# Rayleigh law for evaporation from a well-mixed Ni–Cr film

## Premises

**Student:** A Ni–Cr resistor film is heated in vacuum. If chromium is $v$ times as volatile as nickel, then $v$ chromium atoms leave for each nickel atom. The losses are proportional, so why is there a power law?

**Lecturer:** Because $v$ compares the rates per atom present, and the numbers present change. Let A be Cr and B be Ni, with $N_A$ and $N_B$ atoms left in the film and $N_{A0}$ and $N_{B0}$ at the start. Mixing is rapid, so the surface has the mean composition $x_A=N_A/(N_A+N_B)$, $x_B=1-x_A$. The vapour is ideal and monatomic, evaporation is the only loss, and nothing returns.

**Student:** Then I need the evaporation flux.

**Lecturer:** Take equilibrium first. The partial pressure of species $i$ over the film is $p_i=\gamma_i x_i P_i$, where $P_i$ is the vapour pressure of pure solid $i$ and $\gamma_i$ is the activity coefficient referred to that solid. With atomic mass $M_i$, the Maxwell distribution gives the flux striking the surface:

$$\frac{p_i}{k_BT}\int_0^\infty u\,\sqrt{\frac{M_i}{2\pi k_BT}}\;e^{-M_iu^2/2k_BT}\,du=\frac{p_i}{\sqrt{2\pi M_ik_BT}} .$$

A fraction $\alpha$, the evaporation coefficient, condenses. At equilibrium the same number evaporates. We assume that this evaporation rate persists when the vapour is removed, and that $\alpha$ is equal for A and B. From a surface of area $S$ the rates are

$$r_i=\frac{S\alpha\gamma_i x_iP_i}{\sqrt{2\pi M_ik_BT}} .$$

**Student:** So $S$, $\alpha$ and the explicit $T$ cancel in the ratio.

**Lecturer:** They do, and $x_A/x_B=N_A/N_B$ leaves

$$\frac{r_A}{r_B}=v\,\frac{N_A}{N_B},\qquad v=\frac{\gamma_AP_A}{\gamma_BP_B}\left(\frac{M_B}{M_A}\right)^{1/2}.$$

Your proportional loss would need $N_A/N_B$ to stay fixed. The last premise is that $v$ is constant.

**Student:** Could $\gamma_A$ and $\gamma_B$ both vary with composition while their ratio stays fixed?

**Lecturer:** Not at constant temperature and pressure. The Gibbs–Duhem relation is $x_A\,d\ln\gamma_A+x_B\,d\ln\gamma_B=0$. A fixed ratio means $d\ln\gamma_A=d\ln\gamma_B$, and since $x_A+x_B=1$, both differentials vanish. Constant $v$ at constant temperature and pressure therefore requires each coefficient to be constant over the composition range crossed.

## First derivation: balance of amounts

**Lecturer:** Treat the amounts as smooth functions of time, with $dN_i/dt=-r_i$. Dividing each balance by its own amount and using the rate ratio gives

$$\frac{1}{N_A}\frac{dN_A}{dt}=-\frac{r_A}{N_A}=-v\,\frac{r_B}{N_B}=v\,\frac{1}{N_B}\frac{dN_B}{dt}.$$

Both sides are derivatives of logarithms. Integration from the start, with $v$ constant, gives

$$\ln\frac{N_A}{N_{A0}}=v\ln\frac{N_B}{N_{B0}},\qquad\text{so}\qquad \frac{N_A}{N_{A0}}=\left(\frac{N_B}{N_{B0}}\right)^{v}.$$

**Student:** You never solved for the time.

**Lecturer:** The law connects two amounts at the same moment. A change in $S$ or $\alpha$ common to both species alters when a composition is reached, but not the path through compositions.

**Student:** Show me that my proportional estimate gives a different answer.

**Lecturer:** Take a model film with the atomic masses of Cr, 51.996 amu, and Ni, 58.693 amu. The pure-solid pressures are assumed to be $P_A=$ 0.004 Pa and $P_B=$ 0.0005 Pa. The activity coefficients are assumed to be $\gamma_A=$ 0.8 and $\gamma_B=$ 1 throughout the run. Then $v=$ 6.80. Start at $x_A=$ 0.2 and stop when the fraction of A left is 0.5. The results belong to this model:

| Quantity | Value |
|---|---|
| Fraction of B left, $(N_A/N_{A0})^{1/v}$ | 0.903 |
| Final $x_A$ | 0.122 |
| B lost, per initial atom of the film | 0.0775 |
| B lost, from the initial rate ratio held fixed | 0.0588 |

**Student:** My estimate loses too little nickel.

**Lecturer:** The law explains the direction. Dividing it by $N_B/N_{B0}$ gives

$$\frac{N_A}{N_B}=\frac{N_{A0}}{N_{B0}}\left(\frac{N_B}{N_{B0}}\right)^{v-1}.$$

For $v>1$ this ratio falls as B is lost. Fewer A atoms then leave per B atom than at the start, so a given loss of A costs more B.

The gap between the two curves widens as A is depleted, with the power law giving the larger loss of B. They show the B lost per initial atom of the film, from the law and from your estimate, against the fraction of A left, with $v=$ 6.80 and a starting composition $x_A=$ 0.2 held fixed.

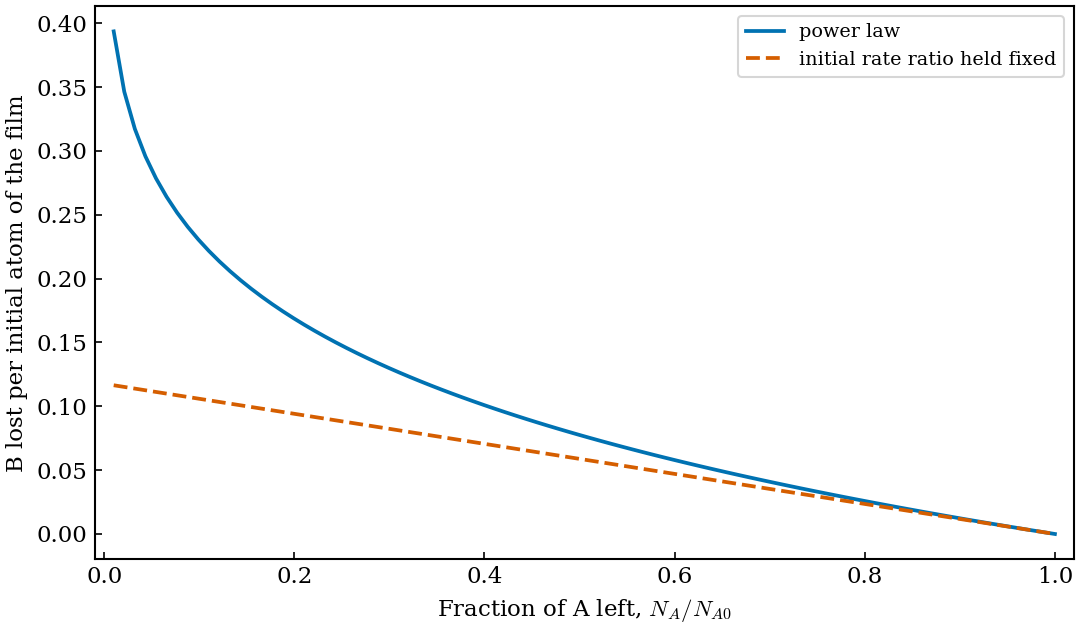

## Second derivation: the order in which atoms leave

**Student:** Atoms leave one at a time. A derivation with smooth amounts assumes away the very thing that happens.

**Lecturer:** Then count departures and use no differential equation. Let departures be single random events whose rates, given the present numbers, are $r_A$ and $r_B$. The probability that the next atom to leave is an A atom is

$$q_A=\frac{r_A}{r_A+r_B}=\frac{vN_A}{vN_A+N_B}.$$

Now construct a second process. Give every atom an independent alarm clock. The probability that a clock is still silent at reading $s$ is $e^{-vs}$ for an A atom and $e^{-s}$ for a B atom. Remove each atom when its clock rings.

**Student:** Why should imaginary clocks reproduce the film?

**Lecturer:** Compare the next departure. A chosen A atom rings first if it rings at some $s$ while all other clocks are silent. Adding the $N_A$ equal chances gives

$$N_A\int_0^\infty v\,e^{-vs}\,e^{-[v(N_A-1)+N_B]s}\,ds=\frac{vN_A}{vN_A+N_B}=q_A .$$

After a ring, the remaining clocks have no memory: $e^{-v(s+s')}/e^{-vs}=e^{-vs'}$, and likewise for B. The same calculation therefore applies with the new numbers. By repetition, every sequence of species has the same probability in the film and in the clock process.

**Student:** Test that on a sequence. Take one A atom and two B atoms, leaving in the order B, A, B.

**Lecturer:** The film gives $\frac{2}{v+2}\cdot\frac{v}{v+1}$. With clocks, A rings at $s$, one B has already rung, and the other is silent. There are two choices for the earlier B, so

$$\int_0^\infty v e^{-vs}\;2\,(1-e^{-s})\,e^{-s}\,ds=2v\left(\frac{1}{v+1}-\frac{1}{v+2}\right)=\frac{2v}{(v+1)(v+2)} .$$

The two probabilities agree.

**Student:** That settles the order. Where is the power law?

**Lecturer:** Stop the clocks at reading $\tau$. The mean fractions left are the silence probabilities, $e^{-v\tau}$ for A and $e^{-\tau}$ for B. Since the clocks are independent, a fraction with mean $f$ among $N_0$ initial atoms has variance $f(1-f)/N_0$. By Chebyshev's inequality, the probability that it misses $f$ by more than $\varepsilon$ is at most $f(1-f)/(N_0\varepsilon^2)$, which tends to zero as $N_0$ grows. For large initial numbers of both species,

$$\frac{N_A}{N_{A0}}\to e^{-v\tau}=\left(e^{-\tau}\right)^v,\qquad \frac{N_B}{N_{B0}}\to e^{-\tau}.$$

Eliminating $\tau$ gives $N_A/N_{A0}=(N_B/N_{B0})^v$ again.

**Student:** How large is the scatter in the model film?

**Lecturer:** Assume $N_{A0}=$ 10¹². At the clock reading where the mean fraction of A left is 0.5, its standard deviation is 5.0 × 10⁻⁷.

## What each route assumes

**Student:** Both routes start from the same rate ratio. What is independent about them?

**Lecturer:** The passage from that ratio to the power law. The shared physical premises are these:

- The film is well mixed, and evaporation without return is its only loss.
- The vapour is ideal and monatomic, and removing it leaves the evaporation rate unchanged.
- The evaporation coefficients are equal.
- The relative volatility $v$ is constant.

The first route adds that the amounts are differentiable functions of time obeying the mean rates. It needs constant $v$ at the final integration. If $v$ varies along the path, the step before it still gives

$$\ln\frac{N_A}{N_{A0}}=\int_{N_{B0}}^{N_B}v\,\frac{dN_B'}{N_B'} .$$

The second route adds that departures are single random events with odds set by the rates, and that both initial numbers are large. It needs constant $v$ from the outset, because each A clock keeps one law throughout. It does not need smooth amounts.

**Student:** And if the evaporation coefficients differ, but their ratio is constant?

**Lecturer:** Then $\alpha_A/\alpha_B$ survives in $r_A/r_B$. Replace $v$ by $v\,\alpha_A/\alpha_B$, and both derivations proceed unchanged.